1. Premises and conventions

I want the line strengths of a band joining an upper ¹Σ⁺ state b to a lower ³Σ⁻ state X of a diatomic molecule, and from them a way to recover the transition moments from branch ratios. I work from four premises.

(i) The molecule is free of external fields, nuclear spin is left out, and the transitions are electric-dipole transitions. I take one vibrational level of each state, with a real vibrational function.

(ii) Spin–orbit coupling to other electronic states is absorbed into the electronic functions. The upper state has one such function, |b⟩, of symmetry 0⁺. The lower state has three, |Ω⟩ with Ω = 0, ±1, where Ω is the projection of the angular momentum on the molecular axis z. Because Λ = 0, Ω is also the spin projection.

(iii) Within these three components the rotational levels follow from the effective Hamiltonian

H = B N̂² + (2λ/3)(3Ŝ_z² − Ŝ²) + γ N̂·Ŝ,   N̂ = Ĵ − Ŝ,   (1)

with spin 1 and 2B − γ > 0. Here B is the rotational constant, λ the spin–spin constant and γ the spin–rotation constant. Angular momenta are in units of ħ and energies are wavenumbers.

(iv) The matrix elements of the dipole operator d between |b⟩ and |Ω⟩ do not depend on the rotational quantum numbers.

I write J for the lower-level quantum number J″, J′ for the upper one, and g = √[J(J+1)]. The branches R, Q and P have J′ − J = +1, 0 and −1. Unless I say otherwise, J ≥ 1.

Since a relative sign is at stake, I fix the phases now. Spin functions and Clebsch–Gordan coefficients follow the Condon–Shortley convention. The rotational function |J,Ω,M⟩ is √[(2J+1)/4π] times the complex conjugate of the Wigner function D^J_MΩ, taken at the orientation of the axis with the third Euler angle zero. The molecule-fixed operators Ĵ± = Ĵ_x ± iĴ_y then act as

Ĵ± |J,Ω,M⟩ = √[g² − Ω(Ω∓1)] |J,Ω∓1,M⟩.   (2)

The spherical components of the dipole are d₀ = d_z and d±₁ = ∓(d_x ± i d_y)/√2.

2. Two real transition moments

Let σ be the reflection in the molecular xz plane. On the spin it acts as a rotation by π about y, which turns the projection Ω into −Ω with the factor (−1)^(1−Ω). The Σ⁻ orbital symmetry adds a factor −1. Spin–orbit coupling commutes with σ, so the functions of premise (ii) keep this behaviour:

σ|0⟩ = |0⟩,   σ|±1⟩ = −|∓1⟩,   σ|b⟩ = |b⟩.

The Ω = 0 component is therefore 0⁺. I introduce Cartesian combinations by

|z⟩ = |0⟩,   |±1⟩ = ∓(|x⟩ ± i|y⟩)/√2.   (3)

Under rotations about the axis, |x⟩, |y⟩ and |z⟩ transform as the components of a vector. Under σ, |y⟩ changes sign and the other two do not. They thus transform like d_x, d_y and d_z, and the array ⟨b|d_i|k⟩ with i, k = x, y, z must be a tensor invariant under both operations. Axial rotation removes the elements that mix z with x or y, makes the xx and yy elements equal, and makes the xy and yx elements opposite. The reflection removes the latter pair. Two numbers remain:

μ₀ = ⟨b|d_z|z⟩,   μ₁ = ⟨b|d_x|x⟩ = ⟨b|d_y|y⟩.   (4)

I call them the parallel and the perpendicular moment. Inserting (3) gives, for example, ⟨b|d₋₁|+1⟩ = −½[μ₁ + (−i)(i)μ₁], and altogether

⟨b|d₀|0⟩ = μ₀,   ⟨b|d₋₁|+1⟩ = ⟨b|d₊₁|−1⟩ = −μ₁.   (5)

Time reversal is antiunitary and, with a suitable common phase of the triplet, sends |Ω⟩ to (−1)^(1−Ω)|−Ω⟩. By (3) it then sends each of |x⟩, |y⟩, |z⟩ to its negative. Multiplying all three by i makes them invariant and changes no relative phase. I choose |b⟩ invariant as well. The dipole is even under time reversal, so μ₀ and μ₁ are real. Their ratio r = μ₁/μ₀, defined for μ₀ ≠ 0, has a size and a sign.

The dipole does not act on spin, so both moments vanish between a pure singlet and a pure triplet. Marking those pure functions with °, first-order perturbation theory in the spin–orbit operator H_so gives, at fixed bond length and for nonzero denominators,

⟨b|d_i|k⟩ = ∑_n ⟨b°|d_i|n⟩⟨n|H_so|k°⟩/(E_X − E_n) + ∑_t ⟨b°|H_so|t⟩⟨t|d_i|k°⟩/(E_b − E_t),   (6)

where n runs over singlets and t over triplets. The component d_z conserves Λ and the reflection symmetry, whereas d_x and d_y change Λ by one. So μ₀ is borrowed through ¹Σ⁺ and ³Σ⁻ states, and μ₁ through ¹Π and ³Π states. The band moments are the integrals of (6) between the two vibrational functions. From here on I treat them as two independent real parameters.

3. The triplet levels

I take the products |Ω;J⟩ = |Ω⟩|J,Ω,M⟩ as a basis. Space inversion acts as σ on the electronic factor and turns |J,Ω,M⟩ into (−1)^(J−Ω)|J,−Ω,M⟩. The functions of definite parity are therefore

|0⁺⟩ = |0;J⟩,
|1,e⟩ = (|+1;J⟩ + |−1;J⟩)/√2,
|1,f⟩ = (|+1;J⟩ − |−1;J⟩)/√2.   (7)

The first two have parity (−1)^J and are called e. The third has parity −(−1)^J and is called f.

To evaluate (1) I expand

N̂² = Ĵ² + Ŝ² − 2Ĵ_zŜ_z − (Ĵ₊Ŝ₋ + Ĵ₋Ŝ₊).

The diagonal elements are g² + 2 − 2Ω². Between Ω = 0 and Ω = ±1 the spin ladder operator gives √2 and (2) gives g, so that element is −g√2. In the basis (7),

⟨0⁺|N̂²|0⁺⟩ = g² + 2,   ⟨1,e|N̂²|1,e⟩ = ⟨1,f|N̂²|1,f⟩ = g²,   ⟨0⁺|N̂²|1,e⟩ = −2g.   (8)

The e block has trace 2g² + 2 and determinant g²(g² − 2). Its eigenvalues are (J−1)J and (J+1)(J+2), which belong to N = J − 1 and N = J + 1. The f function has N = J.

From Ĵ = N̂ + Ŝ I have N̂·Ŝ = (g² − 2 − N̂²)/2. Its elements are −2 for |0⁺⟩, −1 for either |Ω| = 1 function, and +g between |0⁺⟩ and |1,e⟩. The λ term is −4λ/3 for Ω = 0 and 2λ/3 for |Ω| = 1. Collecting these,

H₀₀ = B(g² + 2) − 4λ/3 − 2γ,
H₁₁ = Bg² + 2λ/3 − γ   (for e and for f),
H₀₁ = −(2B − γ)g.   (9)

I define the gap Δ = H₁₁ − H₀₀ = 2λ − 2B + γ and the splitting W = √(Δ² + 4H₀₁²), where H₀₁ < 0. An angle θ between 0 and π/2 is fixed by

cos 2θ = Δ/W,   sin 2θ = 2(2B − γ)g/W,   c = cos θ,   s = sin θ.   (10)

The e block is its mean diagonal element, Ē = B(g² + 1) − λ/3 − 3γ/2, minus W/2 times the matrix with rows (cos 2θ, sin 2θ) and (sin 2θ, −cos 2θ). By the angle-difference formulas, this matrix has the eigenvector (c, s) with eigenvalue +1 and the eigenvector (−s, c) with eigenvalue −1. The three levels of given J are

F₁ = c|0⁺⟩ + s|1,e⟩,   E₁ = Ē − W/2,
F₂ = |1,f⟩,   E₂ = H₁₁,
F₃ = −s|0⁺⟩ + c|1,e⟩,   E₃ = Ē + W/2.   (11)

Both c and s are positive. For J = 0 the basis consists of |0⁺⟩ alone.

4. Line strengths

I define the line strength S as the squared dipole matrix element summed over M, M′ and the three laboratory components p. The laboratory component p is the sum over q of d_q times the complex conjugate of D¹_pq. The integral over three Wigner functions gives, for Ω′ = Ω + q,

⟨J′,Ω′,M′|(D¹_pq)*|J,Ω,M⟩ = √[(2J+1)/(2J′+1)] ⟨J M; 1 p|J′ M′⟩⟨J Ω; 1 q|J′ Ω′⟩.   (12)

The upper state has Ω′ = 0, so q = −Ω. The first Clebsch–Gordan coefficient is the same for every Ω. Its square, summed over M and p, is 1 for each M′, and the sum over M′ then gives 2J′ + 1. For a lower level ∑ a_Ω|Ω;J⟩ I obtain

S = A²,   A = √(2J+1) ∑_Ω a_Ω ⟨b|d_q|Ω⟩ ⟨J Ω; 1 −Ω|J′ 0⟩,   q = −Ω.   (13)

The sum over Ω stands inside the square because all three components lead to the same upper level with the same dependence on M and p. This is the origin of the interference.

The standard coefficients for coupling to angular momentum 1, multiplied by √(2J+1), are:

J′ = J + 1:   √(J+1) for Ω = 0, and √(J/2) for Ω = ±1;
J′ = J:   0 for Ω = 0, and ±√[(2J+1)/2] for Ω = ±1;
J′ = J − 1:   −√J for Ω = 0, and √[(J+1)/2] for Ω = ±1.

For F₁ the coefficients are a₀ = c and a₊₁ = a₋₁ = s/√2. With (5),

A_R = cμ₀√(J+1) + 2(s/√2)(−μ₁)√(J/2) = cμ₀√(J+1) − sμ₁√J,
A_P = −cμ₀√J + 2(s/√2)(−μ₁)√[(J+1)/2] = −[cμ₀√J + sμ₁√(J+1)].

For J′ = J the terms with Ω = +1 and Ω = −1 cancel, so F₁ has no Q line. Its strengths are

S_R1 = [cμ₀√(J+1) − sμ₁√J]²,
S_P1 = [cμ₀√J + sμ₁√(J+1)]².   (14)

For F₂ the coefficients are a₀ = 0 and a±₁ = ±1/√2. Now the two terms cancel in R and P and add in Q, where A = −μ₁√(2J+1). Hence

S_Q2 = (2J+1)μ₁².   (15)

For F₃ I replace (c, s) by (−s, c) in (14):

S_R3 = [sμ₀√(J+1) + cμ₁√J]²,
S_P3 = [sμ₀√J − cμ₁√(J+1)]².   (16)

Equations (14)–(16) are the five branches of the band, for any λ, under premises (i)–(iv). The level J = 0 has the single line R(0), with strength μ₀².

Reversing the signs of both electronic functions |+1⟩ and |−1⟩, with |0⟩ and |b⟩ fixed, changes the sign of H₀₁ and, by (5), that of μ₁. With c kept positive, s then changes sign too, so the product sμ₁ and the strengths (14)–(16) stay the same. The sign of r therefore has meaning together with the convention s > 0, which I keep.

5. What the interference does

Expanding (14),

S_R1 = (J+1)c²μ₀² + Js²μ₁² − 2gcsμ₀μ₁,
S_P1 = Jc²μ₀² + (J+1)s²μ₁² + 2gcsμ₀μ₁.   (17)

For μ₀μ₁ > 0 the cross term moves strength from R1 to P1. In (16) the same term appears with the opposite signs and moves strength from P3 to R3. It drops out of the sums

S_R1 + S_P1 = (2J+1)(c²μ₀² + s²μ₁²),
S_R1 + S_R3 = (J+1)μ₀² + Jμ₁²,
S_P1 + S_P3 = Jμ₀² + (J+1)μ₁².   (18)

For an upper level with J′ ≥ 2, I add the R lines with J = J′ − 1, the P lines with J = J′ + 1 and the Q line with J = J′. The coefficient of μ₀² is J′ + (J′+1), and that of μ₁² is (J′−1) + (J′+2) + (2J′+1). The total is (2J′+1)(μ₀² + 2μ₁²), so the summed strength carries no information on the sign of r.

I can check the sign of the cross term in Hund's case (b). For λ = 0, N is a good quantum number, Δ = −(2B − γ) and W = (2B − γ)(2J+1). Then (10) gives c² = J/(2J+1) and s² = (J+1)/(2J+1), and F₁ and F₃ have N = J − 1 and N = J + 1. The upper level has N′ = J′, so R1 and P3 are the branches with N′ − N = +2 and −2. Their strengths become

S_R1 = S_P3 = J(J+1)(μ₀ − μ₁)²/(2J+1).

If μ₀ = μ₁, the tensor (4) is a multiple of the unit tensor. It then does not depend on the orientation of the axis and cannot change N, so these two branches must vanish. They do. The opposite sign of the cross term would have produced (μ₀ + μ₁)² and failed this check.

6. Near case (c)

Now I take Δ > 0, so that θ < π/4, and put η = (2B − γ)/Δ. Equation (10) reads tan 2θ = 2ηg. By "near case (c)" I mean ηg ≪ 1, where F₁ is mainly the 0⁺ component and F₂ and F₃ are the two parity partners of |Ω| = 1. Writing tan θ = κg and using the double-angle formula,

η = κ/(1 − κ²g²),   κ = 2η/[1 + √(1 + 4η²g²)] = η + O(η³).   (19)

Substituting s = cκg and μ₁ = rμ₀ in (14) and (16) gives, without approximation,

S_R1 = c²μ₀²(J+1)(1 − rκJ)²,
S_P1 = c²μ₀²J[1 + rκ(J+1)]²,
S_R3 = c²μ₀²J[κ(J+1) + r]²,
S_P3 = c²μ₀²(J+1)(κJ − r)².   (20)

For η → 0 the F₁ lines are those of a parallel band, with S_P1/S_R1 = J/(J+1). Expanding the logarithm of the ratio in η at fixed J and r,

ln[(J+1)S_P1/(J S_R1)] = (2J+1)(2rη − r²η²) + O(η³).   (21)

The weight of |1,e⟩ in F₁ is s² = η²g² + O(η⁴), which is of second order. The branch asymmetry is of first order, its leading term grows as 2J + 1, and that term has the sign of r.

Each bracket in (20) can vanish for one sign of r. Treating J as continuous, I solve the bracket for κ and insert the result in the first relation of (19). For R3, which needs r < 0, this gives κ = |r|/(J+1) and η = |r|/(J + 1 − r²J), an equation linear in J. The other three go the same way, with κ = 1/(rJ) for R1, κ = 1/[|r|(J+1)] for P1 and κ = r/J for P3. The zeros lie at

R1, r > 0:   J₀ = (r/η + 1)/(r² − 1),
P1, r < 0:   J₀ = (|r|/η − r²)/(r² − 1),
P3, r > 0:   J₀ = (r/η + r²)/(1 − r²),
R3, r < 0:   J₀ = (|r|/η − 1)/(1 − r²).   (22)

A branch passes through zero when its J₀ lies in the range J ≥ 1. Which branch does so gives the sign of r, and the position of the zero gives an equation for |r|.

7. From branch ratios to the moments

I take B, λ and γ as known, so that c and s are known for each J. In an isotropic sample with an empty upper state, the integrated absorption coefficient of a line is proportional to νnS, where ν is its wavenumber and n the population of one M sublevel of its lower level. The lines R1 and P1 of the same J share their lower level, so n cancels from their ratio. The line Q2 starts from F₂. In thermal equilibrium its n differs by the factor exp[−(E₂ − E₁)/kT], with the thermal energy kT expressed as a wavenumber. After removing these factors I have the two strength ratios

ρ = S_P1/S_R1,   χ = S_Q2/S_R1.

Consider ρ first. With u = r tan θ, (14) gives w = [√J + u√(J+1)]/[√(J+1) − u√J], where w = ±√ρ. Solving for u,

r = cot θ · [w√(J+1) − √J]/[√(J+1) + w√J].   (23)

The two signs of w give two candidates for r, which a single value of ρ cannot distinguish.

The Q line removes the ambiguity. From (15) and the first sum in (18),

μ₁² = S_Q2/(2J+1),   c²μ₀² = (S_R1 + S_P1 − s²S_Q2)/(2J+1).   (24)

To isolate the cross term I form (J+1)S_P1 − J S_R1 from (17). The terms in μ₀² cancel, and the rest is (2J+1)(s²μ₁² + 2gcsμ₀μ₁). Subtracting s²S_Q2 leaves

μ₀μ₁ = [(J+1)S_P1 − J S_R1 − s²S_Q2]/[2gcs(2J+1)].   (25)

Dividing (25) by μ₀² from (24) gives the signed ratio, and dividing μ₁² by μ₀² gives its square:

r = (c/2gs) · [(J+1)ρ − J − s²χ]/(1 + ρ − s²χ),   (26)

r² = c²χ/(1 + ρ − s²χ).   (27)

These hold for J ≥ 1, μ₀ ≠ 0 and S_R1 ≠ 0. By (24) the denominator 1 + ρ − s²χ is positive, so the two moments have the same sign when (J+1)ρ − J exceeds s²χ and opposite signs when it falls short. Two measured ratios determine one unknown, so agreement between (26) and (27) is a test of the premises. Ratios are unchanged when both moments are scaled together. One absolute strength, inserted in (24), fixes that scale, and the common sign of the moments is the arbitrary sign of |b⟩.

8. Numerical illustration

I take a model of the SeO b–X kind, a ¹Σ⁺–³Σ⁻ band whose triplet is near case (c). Its constants are assumed round values: B = 0.5 cm⁻¹, λ = 80 cm⁻¹ and γ = −0.01 cm⁻¹. All the results below belong to this model. The constants give Δ = 158.99 cm⁻¹ and η = 0.00635. At J = 20 I find ηg = 0.130, c = 0.9919 and s = 0.1270, so |1,e⟩ has a weight of 1.61 percent in F₁.

As made-up readings at this J I take ρ = 0.86, χ = 0.076 and S_R1 = 0.01 D², where D is the debye. With μ₁ = 0, ρ would be J/(J+1) = 0.952. The reading lies 9.7 percent below that value.

Equation (23) offers r = −0.199 and r = −156. Through (14) and (15) these imply χ = 0.0748 and χ = 115, so the Q reading selects the first. The direct formula (26) gives r = −0.199, and (27) gives |r| = 0.201. The two sizes differ by 0.8 percent.

Raising ρ by 1 percent changes the size of r from (26) by 9.7 percent. Raising χ by 1 percent changes |r| from (27) by 0.50 percent. For equal relative errors in the readings, (27) is thus the better source of the size. I take the size from (27) and the sign from (26), so that r = −0.201. Choosing μ₀ positive, (24) gives

μ₀ = 0.0215 D,   μ₁ = −0.00431 D.

With this r, equations (14)–(16) predict the following strengths, in units of μ₀².

J     S_R1     S_P1     S_Q2     S_R3     S_P3
10    11.2     9.68     0.845     0.171     0.762
20    21.7     18.7     1.65     0.0946     2.19
30    32.2     26.8     2.45     0.00321     4.43
40    42.5     34.2     3.26     0.0752     7.49
50    52.6     40.7     4.06     0.420     11.3

At J = 20 these strengths return ρ = 0.859 and χ = 0.0760, which reproduce the readings to the digits given. The R3 branch fades and recovers, and (22) places its zero at J₀ = 31.9. With the same sizes of the moments but equal signs, the Q2 column would be unchanged, ρ at J = 20 would be 1.06, and the zero would lie in the P3 branch, at J₀ = 32.9.

Equations (14)–(16) give the five branches that I plot against J, treated as continuous, on a logarithmic scale and at fixed η = 0.00635 and r = −0.201. Four of them grow steadily, while in R3 the parallel and perpendicular amplitudes cancel at J₀ = 31.9. The sixth curve is P3 for r = 0.201, which has the zero instead, so the branch that fades shows the sign of r.

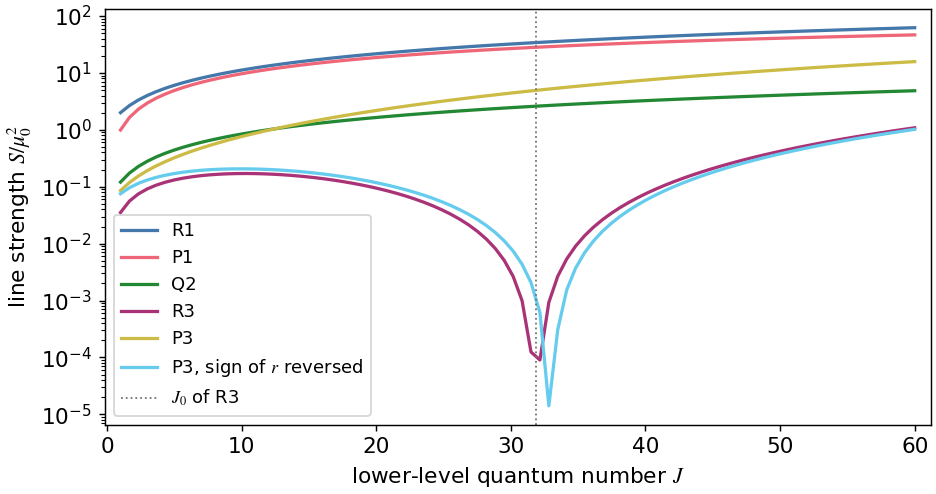

